\section*{Stage efforts of an energy-limited inverter chain: the common-factor error}

Shrinking all interior stages of the fastest inverter chain by one common factor saves energy, but for a chain of four or more stages the result is not optimal. In the optimal chain the stage effort rises at every stage towards the load. Section 2 follows the wrong route; Sections 3--6 expose the error, mend it and measure it.

\subsection*{1. Model and conventions}

A chain of $N\ge 2$ inverters drives a load $C_L$. Stage $i$ has gate capacitance $C_i$. The input capacitance $C_1$, the load $C_{N+1}=C_L>C_1$ and the number $N$ are fixed; ``optimal'' means optimal at this $N$. The \emph{interior} stages are $i=2,\dots,N$. Their sizes are continuous positive variables with no further bound.

\paragraph{Delay.} Stage $i$ has drive resistance $\tau/C_i$ and self-load $pC_i$, with $\tau$ and $p$ the same for all stages. Its delay is taken as the resistance times the capacitance $C_{i+1}+pC_i$ at its output, independent of the input slope. An inverter has logical effort 1, so its stage effort is its electrical effort $h_i$. The chain delay is $t_d=\tau D$, with
\begin{equation}
D=\sum_{i=1}^{N}(h_i+p),\qquad h_i=\frac{C_{i+1}}{C_i},\qquad \prod_{i=1}^{N}h_i=\frac{C_L}{C_1}\equiv H .
\label{eq:delay}
\end{equation}

\paragraph{Energy.} Every node swings through the full supply voltage $V$. The activity $a$ is the number of charge--discharge cycles per clock period, so a clock has $a=1$. One such cycle of a capacitance $C$ draws $CV^2$ from the supply. The model has no leakage, short-circuit current or wire capacitance between stages. Counting gates, self-loads and load, the energy per period is
\begin{equation}
E=aV^2\left[(1+p)\,C_g+C_L\right],\qquad C_g=\sum_{i=1}^{N}C_i .
\label{eq:energy}
\end{equation}
A limit on $E$ is therefore a limit on the total switched gate capacitance $C_g$.

\paragraph{Objective.} Minimise
\begin{equation}
J=C_g+KD
\label{eq:J}
\end{equation}
over $C_2,\dots,C_N$. The weight $K>0$ is a capacitance: the amount of $C_g$ that is worth one unit of $D$.

\paragraph{Reference chain.} The product of the efforts is fixed. By the inequality of arithmetic and geometric means, $D$ is least when all efforts equal $f=H^{1/N}$. This fastest chain has
\begin{equation}
C_i^0=C_1f^{\,i-1},\qquad D_0=N(f+p),\qquad S_0\equiv\sum_{i=2}^{N}C_i^0=\frac{C_L-C_1f}{f-1}.
\label{eq:ref}
\end{equation}

\paragraph{Setting.} A clock buffer drives $C_L=1$~pF at activity $a=1$. Assumed model parameters: $N=5$, $C_1=1$~fF, $p=1$, $\tau=5$~ps, $V=0.8$~V and $K=20$~fF. All numbers below belong to this model. Here $H=1000$, $f=3.98$, $S_0=334.1$~fF and $D_0=24.91$.

\subsection*{2. The wrong attempt}

\textbf{This attempt is wrong; its conclusion is not to be used.}

\paragraph{Step 1.} Start from the fastest chain and scale every interior stage by one factor $s$:
\begin{equation}
C_i=sC_i^0,\qquad i=2,\dots,N .
\label{eq:scale}
\end{equation}

\paragraph{Step 2.} The factor cancels from each ratio of two interior sizes and survives at the two ends:
\begin{equation}
h_1=sf,\qquad h_2=\dots=h_{N-1}=f,\qquad h_N=\frac{f}{s}.
\label{eq:hs}
\end{equation}
Hence
\begin{equation}
C_g(s)=C_1+sS_0,\qquad D(s)=f\left(s+\frac1s+N-2\right)+Np .
\label{eq:family}
\end{equation}

\paragraph{Step 3.} Set the derivative of $J$ to zero:
\begin{equation}
\frac{dJ}{ds}=S_0+Kf\left(1-\frac{1}{s^2}\right)=0
\quad\Longrightarrow\quad
s_w=\left(1+\frac{S_0}{Kf}\right)^{-1/2}.
\label{eq:sw}
\end{equation}
The second derivative, $2Kf/s^3$, is positive.

\paragraph{Step 4 (wrong).} Conclude that the chain has been optimised:
\begin{equation}
\left.\frac{dJ}{ds}\right|_{s_w}=0
\quad\Longrightarrow\quad
C_i=s_wC_i^0\ \text{minimises } J.
\qquad\textbf{(wrong)}
\label{eq:wrong}
\end{equation}

\paragraph{Wrong answer.} In the setting $s_w=0.439$. The supposed optimum has $h_1=1.75$, three equal middle efforts of $3.98$, and $h_5=9.07$. It lowers $J$ from $833.2$~fF for the fastest chain to $702.9$~fF.

\subsection*{3. The symptom}

At a minimum no change of the free sizes can lower $J$. Test this on a stage that sits between two equal efforts. For $N\ge4$, each stage $i=3,\dots,N-1$ of the scaled chain does so.

Multiply that one $C_i$ by $1-\varepsilon$, with $0<\varepsilon<1$. Then $h_{i-1}$ becomes $f(1-\varepsilon)$, $h_i$ becomes $f/(1-\varepsilon)$, and the other efforts stay as they were:
\begin{equation}
\Delta C_g=-\varepsilon C_i,\qquad
\Delta D=f\left(1-\varepsilon+\frac{1}{1-\varepsilon}-2\right)=\frac{f\varepsilon^2}{1-\varepsilon}.
\label{eq:probe}
\end{equation}
The saving is of first order in $\varepsilon$ and the delay penalty of second order. Thus
\begin{equation}
\Delta J=-\varepsilon C_i+\frac{Kf\varepsilon^2}{1-\varepsilon}<0
\qquad\text{for}\qquad
0<\varepsilon<\frac{C_i}{C_i+Kf}.
\label{eq:window}
\end{equation}
This interval is non-empty for every finite $K$. \emph{Two equal neighbouring efforts give the error away:} the stage between them can be shrunk at no first-order cost in delay. For stage 4 of the supposed optimum, any $\varepsilon$ between 0 and $0.258$ lowers $J$.

Capacitance and delay can even be lowered together. In the supposed optimum multiply $C_2$ by $1.2$ and $C_4$ by $0.9$. Then $C_g$ falls from $147.6$~fF to $145.2$~fF, and $D$ falls from $27.76$ to $27.49$. The new chain is both smaller and faster, so the supposed optimum is not optimal for any positive weight $K$.

\subsection*{4. The faulty line}

The faulty line is Eq.~\eqref{eq:wrong}. Steps 1--3 correctly find the best member of the one-parameter family \eqref{eq:scale}. Step 4 takes a minimum along one line for a minimum over $N-1$ independent sizes.

To see what was lost, vary one size at a time. An interior $C_i$ enters $C_g$ once and $D$ twice, through $h_{i-1}=C_i/C_{i-1}$ and $h_i=C_{i+1}/C_i$:
\begin{equation}
\frac{\partial J}{\partial C_i}=1+K\left(\frac{1}{C_{i-1}}-\frac{C_{i+1}}{C_i^2}\right).
\label{eq:grad}
\end{equation}
Multiply by $C_i$ and define the residual
\begin{equation}
\rho_i\equiv C_i\frac{\partial J}{\partial C_i}=C_i-K\,(h_i-h_{i-1}),\qquad i=2,\dots,N .
\label{eq:rho}
\end{equation}
Along the family \eqref{eq:scale}, $s\,dC_i/ds=C_i$. The chain rule gives a sum that telescopes:
\begin{equation}
s\frac{dJ}{ds}=\sum_{i=2}^{N}\rho_i=sS_0-K\,(h_N-h_1).
\label{eq:sum}
\end{equation}
So Step 3 makes the \emph{sum} of the residuals vanish, whereas a minimum needs \emph{each} of them to vanish. In the setting, the supposed optimum has
\begin{equation}
(\rho_2,\rho_3,\rho_4,\rho_5)=(-42.95,\ 6.95,\ 27.68,\ 8.31)\ \text{fF}.
\label{eq:rhonum}
\end{equation}
The negative $\rho_2$ asks for a larger stage 2; the positive residuals ask for smaller stages 3, 4 and 5. A common factor cannot move them in opposite directions.

The outcome of the attempt depends on the length of the chain.
\begin{itemize}
\item $N=2$: there is one free size and one residual, and the attempt gives the optimum.
\item $N=3$: $\rho_2=\rho_3=0$ reads $f(1-s)=sC_1f/K$ and $f(1-s)/s=sC_1f^2/K$. Division gives $s=1/f$, and then $K=C_1/(f-1)$. The attempt gives the optimum at this one weight and at no other.
\item $N\ge4$: $\rho_3=C_3>0$ for every $s$, so the attempt fails at every finite $K$.
\end{itemize}

\subsection*{5. The mended derivation}

\paragraph{Existence and uniqueness.} Keep all $N-1$ sizes free and put $x_i=\ln(C_i/C_1)$. Each effort $h_i=e^{x_{i+1}-x_i}$ is convex in these variables, and $C_g=C_1\sum_i e^{x_i}$ is strictly convex in $x_2,\dots,x_N$. So $J$ is strictly convex.

If some $C_i\to\infty$, then $C_g$ diverges. If some $C_i\to0$, the product $h_i\cdots h_N=C_L/C_i$ diverges, and with it $D$. Hence $J$ has one minimum, and this is its one stationary point.

\paragraph{Result.} Set every residual \eqref{eq:rho} to zero:
\begin{equation}
\boxed{\,h_i-h_{i-1}=\frac{C_i}{K},\qquad i=2,\dots,N\,}
\label{eq:result}
\end{equation}
A star marks the values for this optimal chain.

\paragraph{Consequences.}
\begin{itemize}
\item The right side is positive, so the efforts rise strictly towards the load. Their product is still $f^N$, hence $h_1^*<f<h_N^*$.
\item The rise across a stage is proportional to the size of that stage. The largest interior stage carries the largest step.
\item The second difference of $\ln C_i^*$ with respect to $i$ is $\ln(h_i^*/h_{i-1}^*)>0$. So $\ln C_i^*$ lies below the straight line between its fixed end values, which is $\ln C_i^0$. Every interior stage is smaller than in the fastest chain.
\item The steps are therefore below $C_i^0/K$. They vanish as $K\to\infty$, and the equal efforts of the fastest chain return.
\end{itemize}

\paragraph{Meaning for an energy limit.} Any other chain with the same $N$, $C_1$ and $C_L$ obeys
\begin{equation}
C_g+KD>C_g^*+KD^* .
\label{eq:pareto}
\end{equation}
If it has $C_g\le C_g^*$, then $D>D^*$. If it has $D\le D^*$, then $C_g>C_g^*$. By Eq.~\eqref{eq:energy}, the starred chain is the fastest one within the energy budget $E^*$, and the one of least energy within the delay budget $D^*$.

\paragraph{Solving.} Choose a trial $h_1$ and march towards the load:
\begin{equation}
C_{i+1}=h_iC_i\quad(i=1,\dots,N),\qquad h_i=h_{i-1}+\frac{C_i}{K}\quad(i=2,\dots,N).
\label{eq:march}
\end{equation}
The resulting $C_{N+1}$ is a polynomial in $h_1$ with positive coefficients and no constant term, so it rises monotonically from zero. At $h_1=f$ all later efforts exceed $f$, and $C_{N+1}>C_L$. The equation $C_{N+1}=C_L$ thus has one positive root, which lies below $f$. In the setting the root is $h_1^*=2.672$.

\begin{center}
\begin{tabular}{c|c|cc|cccc}
 & fastest & \multicolumn{2}{c|}{wrong} & \multicolumn{4}{c}{optimal}\\
$i$ & $C_i^0$ (fF) & $C_i$ (fF) & $h_i$ & $C_i^*$ (fF) & $h_i^*$ & $C_i^*/K$ & $C_i^*/C_i^0$\\
\hline
1 & 1 & 1 & 1.75 & 1 & 2.67 & -- & 1\\
2 & 3.98 & 1.75 & 3.98 & 2.67 & 2.81 & 0.13 & 0.671\\
3 & 15.8 & 6.95 & 3.98 & 7.50 & 3.18 & 0.37 & 0.473\\
4 & 63.1 & 27.7 & 3.98 & 23.8 & 4.37 & 1.19 & 0.378\\
5 & 251 & 110 & 9.07 & 104 & 9.59 & 5.21 & 0.415\\
\end{tabular}
\end{center}

The last column shows a different scale factor for each interior stage. Against it, the common factor $s_w=0.439$ leaves stages 2 and 3 too small and stages 4 and 5 too large.

How unequal are the optimal efforts at other weights? The plot shows them against $K$ for $N=5$, $C_1=1$ fF and $C_L=1$ pF, with a vertical line at the setting $K=20$ fF and a horizontal line at $f=3.98$, where the common factor holds all three middle efforts. The optimal efforts close in on $f$ at large $K$ and fan out as $K$ falls, always rising from stage to stage, with the largest step across the last stage.

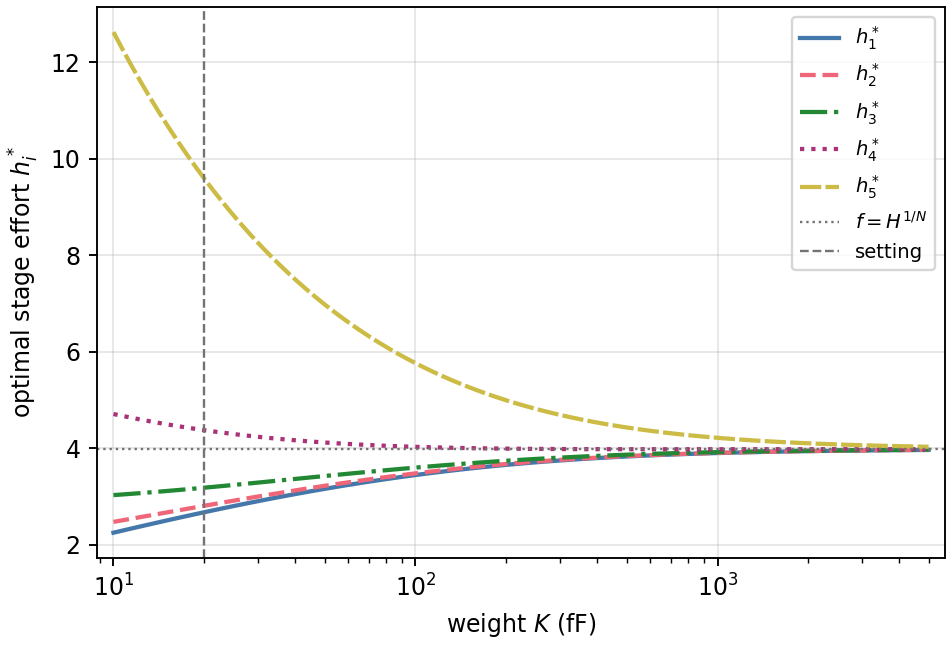

\subsection*{6. Size of the error}

Compare the optimum with the common-factor family in three ways: at the same weight $K$, at the same delay and at the same energy. The first uses $s_w$. For the other two, Eq.~\eqref{eq:family} gives
\begin{equation}
s_D=\frac{b-\sqrt{b^2-4}}{2},\qquad b=\frac{D^*-Np}{f}-(N-2),\qquad s_E=\frac{C_g^*-C_1}{S_0}.
\label{eq:match}
\end{equation}
Here $s_D$ is the root of $s+1/s=b$ with the smaller capacitance.

\begin{center}
\begin{tabular}{l|ccccc}
chain & $s$ & $C_g$ (fF) & $D$ & $t_d$ (ps) & $E$ (fJ)\\
\hline
fastest & 1 & 335.1 & 24.91 & 124.5 & 1068.9\\
optimal & -- & 139.3 & 27.62 & 138.1 & 818.3\\
scaled, same $K$ & 0.439 & 147.6 & 27.76 & 138.8 & 828.9\\
scaled, same delay & 0.448 & 150.5 & 27.62 & 138.1 & 832.7\\
scaled, same energy & 0.414 & 139.3 & 28.21 & 141.0 & 818.3\\
\end{tabular}
\end{center}

\paragraph{Same weight.} The wrong chain has $J=702.9$~fF against $J^*=691.7$~fF, an excess of $1.6$\,\%. It is both larger and slower than the optimum.

\paragraph{Same delay.} The scaled chain switches $11.2$~fF more gate capacitance, an excess of $8.1$\,\%. This costs $14.4$~fJ per clock period, or $1.8$\,\% of $E^*$. The second percentage is the smaller because the load term $aV^2C_L$, which sizing cannot change, makes up $78$\,\% of $E^*$.

\paragraph{Same energy.} The scaled chain is slower by $2.9$~ps, or $2.1$\,\%.

\paragraph{Small delay slack.} Measured against the available saving, the error persists as the slack $\delta D=D-D_0$ tends to zero. Put $\delta_j=\ln(h_j/f)$, so that $\sum_j\delta_j=0$ and $C_i=C_i^0\exp\bigl(\sum_{j<i}\delta_j\bigr)$. To leading order in the $\delta_j$, the slack and the saving $G=C_1+S_0-C_g$ are
\begin{equation}
\delta D=\frac f2\sum_{j=1}^{N}\delta_j^2,\qquad
G=-\sum_{j=1}^{N}T_j\delta_j,\qquad
T_j=\sum_{i=j+1}^{N}C_i^0 ,
\label{eq:small}
\end{equation}
with $T_1=S_0$ and $T_N=0$. Since the $\delta_j$ sum to zero, the mean $\bar T$ of the $N$ values $T_j$ can be subtracted from each without changing $G$. The Cauchy--Schwarz inequality then gives the largest saving at a given slack, reached for $\delta_j\propto\bar T-T_j$:
\begin{equation}
G^*=\sqrt{\frac{2Q\,\delta D}{f}},\qquad Q=\sum_{j=1}^{N}(T_j-\bar T)^2 .
\label{eq:Gopt}
\end{equation}
The common factor has $\delta_1=-\delta_N=\ln s$ and all other $\delta_j$ zero. For $s<1$ this gives $\delta D=f(\ln s)^2$ and $G=-S_0\ln s=S_0\sqrt{\delta D/f}$ to the same order. Hence
\begin{equation}
\lim_{\delta D\to0}\frac{G}{G^*}=\frac{S_0}{\sqrt{2Q}} .
\label{eq:eta}
\end{equation}
In the setting $\sqrt Q=283$~fF. The common factor thus captures $83.5$\,\% of the available saving in the limit of small slack. At the delay $D^*$, which lies $10.9$\,\% above $D_0$, it captures $94.3$\,\%.